# Depletion width of a Si:Sb blocked-impurity-band pixel

## Problem

I take one pixel of a Si:Sb blocked-impurity-band detector for a wavelength of 35 µm, held at $T$ = 4 K. From the illuminated side it consists of a front contact, an undoped silicon blocking layer, an antimony-doped infrared-active layer and a back contact. The front contact is biased positively with respect to the back contact.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Bias | $V$ | 1.5 V | given |
| Blocking-layer thickness | $b$ | 3 µm | given |
| Active-layer thickness | $d$ | 25 µm | given |
| Side of the square pixel | $a$ | 50 µm | given |
| Compensating acceptor density | $N_c$ | 5 × 10¹² cm⁻³ | assumed |
| Antimony donor density | $N_D$ | 5 × 10¹⁷ cm⁻³ | assumed |
| Photoionisation cross-section of a neutral donor at 35 µm | $\sigma$ | 10⁻¹⁵ cm² | assumed |
| Static dielectric constant of silicon | $\varepsilon_r$ | 11.7 | compiled value (Ioffe Institute, 300 K) |

I assume that this dielectric constant holds in both layers at 4 K. Since the results rest on assumed parameters, they belong to this model pixel. I want to find:

- (a) the depletion width $w$;
- (b) the field in the blocking layer and the division of the bias between the layers;
- (c) the bias that depletes the whole active layer, and the largest $N_c$ for which the given bias does so;
- (d) the differential capacitance of the pixel;
- (e) the fraction of the light entering the active layer that is absorbed in the depleted region;
- (f) a bound on the change in $w$ caused by thermal smearing of the depletion edge.

## Premises and conventions

I use SI units, with $q>0$ the elementary charge and $\varepsilon=\varepsilon_r\varepsilon_0$. The model is one-dimensional. The blocking layer occupies $-b<x<0$ and the active layer $0<x<d$. The potential $\phi$ is zero at the back contact and $V$ at the front contact, and $E=-d\phi/dx$ is the field along $+x$.

1. Both dopants are uniform in the active layer, with $N_D\gg N_c$. I leave out thermal ionisation into the conduction band. Each acceptor has captured a donor electron and carries a fixed charge $-q$, so neutral material contains ionised donors at density $N_c$.
2. Electrons hop between donors, which makes the positive charge of an ionised donor mobile within the active layer.
3. The blocking layer carries no hopping current and no space charge, and its interface with the active layer carries no sheet charge.
4. I treat the steady state without current, and take the light to be weak enough to leave the charge distribution unchanged. I set the built-in voltage to zero, so $V$ is the whole electrostatic drop across the two layers.
5. In parts (a) to (e) the depleted region ends at a sharp edge $x=w$, with $w\le d$.

## Solution

### (a) Depletion width

The positive bias drives the mobile positive charges toward the back contact, and by premise 3 none replace them from the front. In $0<x<w$ all donors are therefore neutral, and the acceptors leave a charge density $-qN_c$. The region $w<x<d$ conducts by hopping but carries no current, so its field vanishes.

Gauss's law in the depleted region reads $\varepsilon\,dE/dx=-qN_c$. Integrating from the edge, where $E(w)=0$, I get

$$E(x)=\frac{qN_c}{\varepsilon}(w-x),\qquad 0\le x\le w. \tag{1}$$

The field is continuous at $x=0$, because the permittivity is the same on both sides and there is no sheet charge. In the charge-free blocking layer it keeps the constant value

$$E_b=\frac{qN_c w}{\varepsilon}. \tag{2}$$

The bias is the integral of the field over both layers:

$$V=E_b b+\int_0^w E\,dx=\frac{qN_c}{\varepsilon}\left(bw+\frac{w^2}{2}\right). \tag{3}$$

With $\ell^2=2\varepsilon V/(qN_c)$, equation (3) becomes $w^2+2bw=\ell^2$, or $(w+b)^2=b^2+\ell^2$. One root is negative and cannot be a width. The other is

$$\boxed{\,w=\sqrt{b^2+\frac{2\varepsilon V}{qN_c}}-b\,}\qquad (V\ge 0,\ w\le d). \tag{4}$$

The donor density does not appear, since the donors in the depleted region are neutral.

For the numbers I need $\varepsilon$ = 1.036 × 10⁻¹⁰ F/m and $qN_c$ = 0.8011 C/m³. Since 1 F·V = 1 C, the quantity $\ell^2$ is an area:

$\ell^2$ = 2 × (1.036 × 10⁻¹⁰ F/m) × (1.5 V) / (0.8011 C/m³) = 3.879 × 10⁻¹⁰ m² = 387.9 µm².

Equation (4) then gives

$w$ = (9.0 µm² + 387.9 µm²)$^{1/2}$ − 3 µm = **16.9 µm**.

This is less than $d$ = 25 µm, so the condition on (4) is met. The depleted region takes up 67.7 % of the active layer.

### (b) Field and division of the bias

From (2),

$E_b$ = (0.8011 C/m³) × (1.692 × 10⁻⁵ m) / (1.036 × 10⁻¹⁰ F/m) = 1.31 × 10⁵ V/m = **1.31 kV/cm**.

By (1) the field falls linearly from this value to zero across the depleted region. The blocking layer therefore takes $E_b b$ = 0.393 V and the depleted region takes $E_b w/2$ = 1.107 V. The two drops add up to the applied 1.5 V.

### (c) Full depletion

Equation (3) increases monotonically with $w$, so the edge reaches the back contact at the bias obtained by setting $w=d$:

$$V_f=\frac{qN_c}{2\varepsilon}\,d\,(d+2b). \tag{5}$$

With $qN_c/(2\varepsilon)$ = 0.003866 V/µm² and $d(d+2b)$ = 775 µm², I find $V_f$ = **3.00 V**. Equation (4) applies for $0\le V\le V_f$.

Solving the same relation for the density at the given bias yields

$$N_{c,\max}=\frac{2\varepsilon V}{q\,d\,(d+2b)}=N_c\,\frac{V}{V_f}.$$

The given bias thus depletes the whole layer for compensating densities up to **2.50 × 10¹² cm⁻³**.

I compare the depletion width (4) as a function of bias for the assumed $N_c$ = 5 × 10¹² cm⁻³ with that for half and twice this density, holding $b$ = 3 µm fixed and capping the width at $d$ = 25 µm. At the given 1.5 V, half the density just suffices for full depletion, while the assumed density gives 16.9 µm and twice the density only 11.2 µm. The curve for the assumed density reaches the back contact at $V_f$ = 3.00 V, twice the bias needed at half the density, as (5) requires.

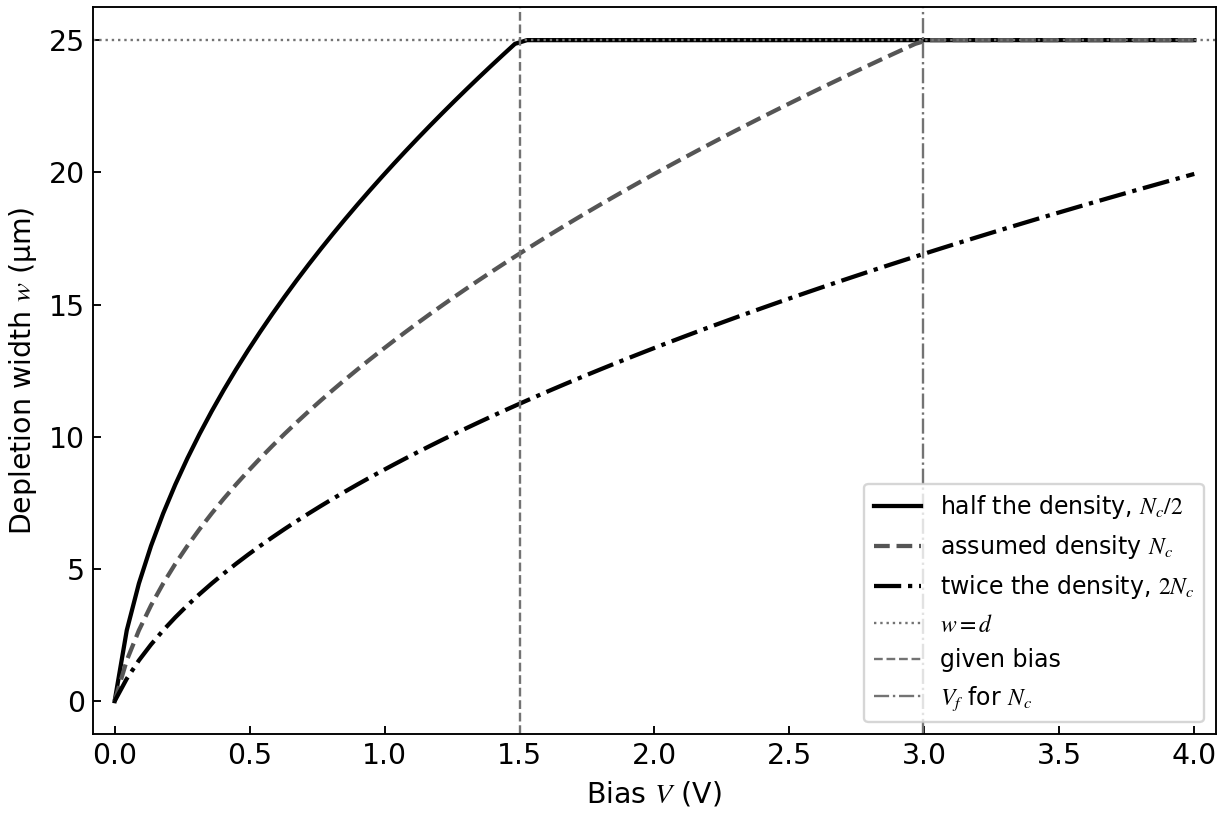

### (d) Capacitance

The front contact carries the charge $Q=qN_c w a^2$, which balances the depleted acceptors. Differentiating (3) gives $dV/dw=qN_c(b+w)/\varepsilon$. For changes slow enough to keep the steady state,

$$C=\frac{dQ/dw}{dV/dw}=\frac{\varepsilon a^2}{b+w}. \tag{6}$$

Hence

$C$ = (1.036 × 10⁻¹⁰ F/m) × (2.50 × 10⁻⁹ m²) / (1.992 × 10⁻⁵ m) = **13.0 fF**.

### (e) Absorption in the depleted region

I assume a single pass of the light, with donor photoionisation as the sole absorption process. All donors in the depleted region are neutral, so its absorption coefficient is $\alpha=\sigma N_D$ = 500 cm⁻¹. By the Beer–Lambert law, a fraction $\alpha e^{-\alpha x}\,dx$ of the photons entering at $x=0$ is absorbed in $dx$. The fraction absorbed in the depleted region is

$$\eta=\int_0^w\alpha e^{-\alpha x}\,dx=1-e^{-\alpha w}. \tag{7}$$

Here $\alpha w$ = (0.0500 µm⁻¹) × (16.9 µm) = 0.846, so $\eta$ = **0.571**. Raising the bias to $V_f$ replaces $w$ by $d$ and increases the fraction to 0.713.

### (f) Thermal smearing of the edge

I now drop premise 5. I treat the ionised donors as a dilute Boltzmann gas in equilibrium with the neutral region, which I take to extend to large $x$. Their density is $N_c e^{-\phi/V_T}$, where $V_T=k_BT/q$ = 0.345 mV. Poisson's equation in the active layer becomes

$$\varepsilon\frac{d^2\phi}{dx^2}=qN_c\left(1-e^{-\phi/V_T}\right).$$

I multiply by $d\phi/dx$ and integrate from the neutral region, where $\phi$ and $E$ vanish, to the interface, where $\phi=\phi_0>0$ and $E=E_b$:

$$\frac{\varepsilon E_b^2}{2}=qN_c(\phi_0-\delta),\qquad \delta=V_T\left(1-e^{-\phi_0/V_T}\right). \tag{8}$$

I define the width of the smeared region through its total charge, $w_T=\varepsilon E_b/(qN_c)$, in agreement with (2). Equation (8) then reads $\phi_0=qN_c w_T^2/(2\varepsilon)+\delta$. Inserting this into $V=E_b b+\phi_0$ gives

$$V-\delta=\frac{qN_c}{\varepsilon}\left(bw_T+\frac{w_T^2}{2}\right).$$

This is (3) with $V$ replaced by $V-\delta$. Since $0<\delta<V_T$ and the function $w(V)$ in (4) is increasing,

$$w(V-V_T)<w_T<w(V).$$

At 4 K the two bounds differ by **2.24 nm**, a fraction 1.3 × 10⁻⁴ of $w$. Thermal smearing therefore reduces the model's depletion width of 16.9 µm by less than one part in a thousand.